\section*{Capacitance step of a junction with a deep donor}

\subsection*{1. Premises and conventions}

A Schottky contact lies at $x=0$; the $n$-type semiconductor fills $x>0$. All quantities depend on $x$ alone. The elementary charge is $q>0$ and the permittivity is $\varepsilon$. Capacitances are per unit area until the illustration.

\begin{itemize}
\item Shallow donors have uniform density $N_d$ and are all ionised.
\item Deep donors have uniform density $N_t$. Each is neutral when occupied and carries $+q$ when empty. They exchange electrons with the conduction band alone.
\item The band bending is $u(x)=\phi(\infty)-\phi(x)\ge 0$, with $\phi$ the electrostatic potential. It raises every electron level at $x$ by $q\,u(x)$.
\item The total band bending is $V=u(0)=V_{bi}+V_R$, where $V_{bi}$ is the built-in value and $V_R>0$ is reverse bias.
\item Free electrons are absent for $x<W$. For $x>W$ the material is neutral: the deep donors are occupied and the electron density is $N_d$.
\item The electron quasi-Fermi level is flat from the bulk through the place where the deep level crosses it. Nearer the contact, electron capture is slower than emission by a factor that tends to zero, so the deep donors there are empty.
\item The change of deep-donor occupancy at the crossing is abrupt. Section 6 gives the length that this premise sets to zero.
\item Free electrons follow the probe without delay. Series resistance and leakage are zero.
\end{itemize}

Let $E_F$ and $E_T$ be the bulk Fermi level and the bulk position of the deep level. $E_T$ is defined as the Fermi-level position that gives half occupancy, so it includes the degeneracy factor. The deep level meets the quasi-Fermi level where
\begin{equation}
u(x_1)=u_1,\qquad q\,u_1=E_F-E_T>0 .
\label{cross}
\end{equation}
The condition $V>u_1$ places this crossing inside the semiconductor. Define
\begin{equation}
\lambda=W-x_1,\qquad N=N_d+N_t,\qquad \beta=\frac{N_t}{N}.
\label{defs}
\end{equation}

\subsection*{2. The slow state}

The bias is held long enough for the deep donors to reach their steady occupancy. The space charge is then
\begin{equation}
\rho(x)=
\begin{cases}
q(N_d+N_t), & 0<x<x_1,\\
qN_d, & x_1<x<W,\\
0, & x>W .
\end{cases}
\label{rho}
\end{equation}

Poisson's equation $\phi''=-\rho/\varepsilon$ becomes $u''=\rho/\varepsilon$. Neutrality beyond $W$ gives $u(W)=u'(W)=0$. Two integrations yield
\begin{equation}
u(x)=\frac{1}{\varepsilon}\int_x^W (s-x)\,\rho(s)\,ds .
\label{poisson}
\end{equation}
Check: one derivative gives $u'=-\varepsilon^{-1}\int_x^W\rho\,ds$, the next gives $u''=\rho/\varepsilon$, and both boundary conditions hold.

At $x=x_1$ the integral covers the outer region, where $\rho=qN_d$. Hence
\begin{equation}
u_1=\frac{qN_d\lambda^2}{2\varepsilon}
\quad\Longrightarrow\quad
\lambda=\sqrt{\frac{2\varepsilon u_1}{qN_d}} .
\label{lambda}
\end{equation}
Neither $V$ nor $N_t$ enters this result at given $u_1$. A slow change of bias therefore moves $W$ and $x_1$ by equal amounts.

At $x=0$, Eq.~\eqref{poisson} gives the total band bending:
\begin{equation}
V=\frac{1}{\varepsilon}\int_0^W s\,\rho(s)\,ds
=\frac{q}{2\varepsilon}\left(N_dW^2+N_tx_1^2\right).
\label{V}
\end{equation}
The space charge per unit area is
\begin{equation}
Q=\int_0^W\rho\,ds=q\left(N_dW+N_tx_1\right).
\label{Q}
\end{equation}
The metal carries $-Q$. An increase of reverse bias increases both $V$ and $Q$, so the differential capacitance is $C=dQ/dV$ with a positive sign.

\subsection*{3. Two probes at one slow bias}

\textbf{Low frequency.} The deep donors follow the probe. Since $\lambda$ is constant, $dx_1=dW$. Differentiation of Eqs.~\eqref{V} and \eqref{Q} gives
\begin{equation}
dQ=q(N_d+N_t)\,dW,\qquad
dV=\frac{q}{\varepsilon}(N_dW+N_tx_1)\,dW .
\end{equation}
Their quotient, with $x_1=W-\lambda$, is
\begin{equation}
C_{\mathrm{low}}
=\frac{\varepsilon(N_d+N_t)}{N_dW+N_t(W-\lambda)}
=\frac{\varepsilon}{W-\beta\lambda}.
\label{Clow}
\end{equation}

\textbf{High frequency.} The deep donors keep the occupancy set by the slow bias, so $dx_1=0$. The edge $W$ still moves, because free electrons respond. Now
\begin{equation}
dQ=qN_d\,dW,\qquad dV=\frac{q}{\varepsilon}N_dW\,dW,
\end{equation}
and therefore
\begin{equation}
C_{\mathrm{high}}=\frac{\varepsilon}{W}.
\label{Chigh}
\end{equation}
The static charge of the deep donors still helps to fix $W$ through Eq.~\eqref{V}. It drops out of the differential charge.

\textbf{Ratio.} Both capacitances belong to the same slow state and hence to the same $W$ and $\lambda$. Division gives
\begin{equation}
\boxed{
\frac{C_{\mathrm{low}}}{C_{\mathrm{high}}}
=\frac{1}{1-\dfrac{N_t}{N_d+N_t}\,\dfrac{\lambda}{W}}
}
\label{main}
\end{equation}

\subsection*{4. Reading the result}

The length $\varepsilon/C$ is the mean depth of the charge that the probe moves. At high frequency all of it moves at $W$. At low frequency a fraction $\beta$ moves at $x_1$, which is nearer the contact by $\lambda$. Equations \eqref{Clow} and \eqref{Chigh} give
\begin{equation}
\frac{\varepsilon}{C_{\mathrm{high}}}-\frac{\varepsilon}{C_{\mathrm{low}}}=\beta\lambda .
\label{depth}
\end{equation}
This difference of apparent depths does not depend on bias, because $\beta$ and $\lambda$ do not. The fractional drop does depend on bias:
\begin{equation}
\frac{C_{\mathrm{low}}-C_{\mathrm{high}}}{C_{\mathrm{low}}}
=\beta\,\frac{\lambda}{W}.
\label{drop}
\end{equation}
It decreases as reverse bias widens $W$.

Since $0<\lambda/W<1$, Eq.~\eqref{main} also implies
\begin{equation}
1<\frac{C_{\mathrm{low}}}{C_{\mathrm{high}}}<\frac{1}{1-\beta}=\frac{N_d+N_t}{N_d}.
\end{equation}

\subsection*{5. Depletion width at a stated bias}

Put $x_1=W-\lambda$ in Eq.~\eqref{V} and complete the square:
\begin{equation}
N_dW^2+N_t(W-\lambda)^2
=N(W-\beta\lambda)^2+N\beta(1-\beta)\lambda^2 .
\end{equation}
Because $N(1-\beta)=N_d$, the last term is $\beta N_d\lambda^2$. By Eq.~\eqref{lambda} it equals $2\varepsilon\beta u_1/q$. Thus
\begin{equation}
V=\frac{qN}{2\varepsilon}(W-\beta\lambda)^2+\beta u_1 .
\end{equation}
The positive root applies, since $W>\lambda>\beta\lambda$:
\begin{equation}
W=\beta\lambda+\sqrt{\frac{2\varepsilon(V-\beta u_1)}{qN}} .
\label{W}
\end{equation}
With Eq.~\eqref{Clow} this also gives
\begin{equation}
\frac{1}{C_{\mathrm{low}}^2}=\frac{2(V-\beta u_1)}{q\varepsilon(N_d+N_t)} .
\end{equation}
A plot of $1/C_{\mathrm{low}}^2$ against $V$ is a straight line, and its slope contains the sum of both donor densities.

\subsection*{6. Between the two limits}

The occupancy kinetics show what ``low'' and ``high'' mean. Let $f$ be the occupied fraction, $c$ the capture coefficient, $n$ the electron density and $e_n$ the emission rate. Then
\begin{equation}
\dot f=c\,n(1-f)-e_nf,\qquad n=N_d\,e^{-qu/k_BT}.
\label{rate}
\end{equation}
In the slow state $f=cn/(cn+e_n)$. Half occupancy occurs at $cn=e_n$, which is the crossing $u=u_1$.

Apply a small probe proportional to $e^{i\omega t}$. The density changes by $\delta n=-n\,q\,\delta u/k_BT$. Linearising Eq.~\eqref{rate} gives
\begin{equation}
(i\omega+cn+e_n)\,\delta f=-\frac{q\,\delta u}{k_BT}\,cn(1-f).
\end{equation}
The slow state supplies $cn+e_n=e_n/(1-f)$ and $cn=f(cn+e_n)$. Hence
\begin{equation}
-\delta f=\frac{q\,\delta u}{k_BT}\,
\frac{f(1-f)}{1+i\omega(1-f)/e_n}.
\label{df}
\end{equation}

The slope of the band bending at the crossing has magnitude $F_1=qN_d\lambda/\varepsilon$, by Eq.~\eqref{poisson}. Occupancy changes over the length
\begin{equation}
\ell=\frac{k_BT}{qF_1}=\lambda\,\frac{k_BT}{2qu_1},
\label{ell}
\end{equation}
where Eq.~\eqref{lambda} was used. The abrupt premise is the limit $\ell/\lambda\to0$ and $\ell/x_1\to0$ at fixed $N_t/N_d$. In this limit $F_1$ and $\delta u$ are constant across the layer, and the charge induced within the layer adds nothing to $\delta u$ there.

The moving edge places a charge $qN_d\,\delta W$ at distance $\lambda$ beyond the crossing. By Eq.~\eqref{poisson},
\begin{equation}
\delta u(x_1)=\frac{qN_d\lambda}{\varepsilon}\,\delta W=F_1\,\delta W .
\end{equation}
Across the layer $df/dx=(qF_1/k_BT)f(1-f)$. Integrating $-qN_t\,\delta f$ over $x$ therefore turns into an integral over $f$:
\begin{equation}
\delta Q_t=qN_t\,a\,\delta W,\qquad
a(\omega)=\int_0^1\frac{df}{1+i\omega(1-f)/e_n}
=\frac{\ln(1+i\omega/e_n)}{i\omega/e_n}.
\label{a}
\end{equation}
This charge sits at $x_1$, while $qN_d\,\delta W$ sits at $W$. Adding the charges and their contributions to $\delta V$ gives the complex capacitance
\begin{equation}
C^*(\omega)=\varepsilon\,\frac{N_d+aN_t}{N_dW+aN_t(W-\lambda)} .
\label{Cw}
\end{equation}
The admittance is $i\omega C^*$, so the parallel capacitance is $\mathrm{Re}\,C^*$. For $\omega/e_n\to0$, $a\to1$ and Eq.~\eqref{Clow} returns. For $\omega/e_n\to\infty$, $a\to0$ and Eq.~\eqref{Chigh} returns.

\subsection*{7. Illustration: sulfur donors in silicon}

Each sulfur centre is modelled as a deep donor with one level. The static dielectric constant of Si is 11.7 (compiled value, Ioffe Institute, 300 K). It is assumed to hold at the model temperature of 200 K.

Assumed model parameters:
\begin{itemize}
\item shallow density $N_d=$ 10¹⁶ cm$^{-3}$ and sulfur density $N_t=$ 5 × 10¹⁵ cm$^{-3}$;
\item deep level 0.30 eV and bulk Fermi level 0.13 eV below the conduction-band edge;
\item built-in band bending 0.6 V and emission rate $e_n=$ 5000 s$^{-1}$.
\end{itemize}
The reverse bias is 2 V and the diode area is 1 mm$^2$.

\textbf{Lengths.} Equation~\eqref{cross} gives $u_1=$ 0.170 V, and the total band bending is $V=$ 2.60 V. Equations \eqref{lambda} and \eqref{W} give
\[
\lambda=\text{148 nm},\qquad W=\text{518 nm}.
\]
The thermal length of Eq.~\eqref{ell} is 7.52 nm, less than a tenth of $\lambda$. The calculation uses the abrupt limit.

\textbf{Step.} With $\beta=$ 0.333, Eq.~\eqref{main} gives
\[
\frac{C_{\mathrm{low}}}{C_{\mathrm{high}}}=\text{1.106} .
\]
The apparent depths differ by $\beta\lambda=$ 49.4 nm. Multiplying the capacitances per unit area by the diode area, and using Eq.~\eqref{Cw} between the limits, gives:

\begin{center}
\begin{tabular}{lc}
Probe & Parallel capacitance (pF)\\
\hline
Low-frequency limit & 221.2\\
10 Hz & 221.2\\
1 kHz & 217.2\\
1 MHz & 200.1\\
High-frequency limit & 200.1
\end{tabular}
\end{center}

When the sulfur donors stop following the probe, the model diode loses 21.1 pF, or 9.55 percent of its low-frequency capacitance.

The parallel capacitance of the model diode is plotted against the probe frequency $\omega/2\pi$, at a fixed reverse bias of 2 V and a fixed emission rate $e_n=$ 5000 s$^{-1}$. It falls smoothly from the low-frequency limit to the high-frequency limit, and the larger part of the fall lies above the marked frequency at which $\omega=e_n$.

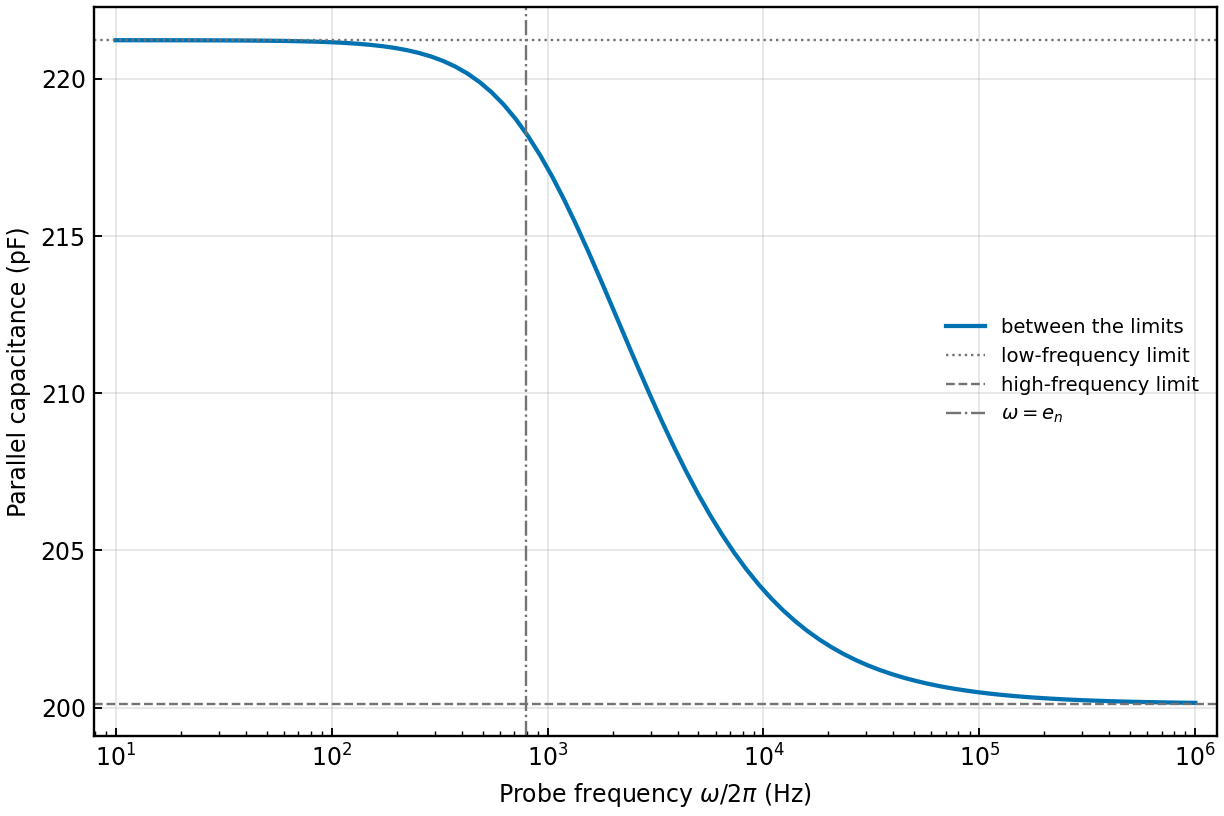

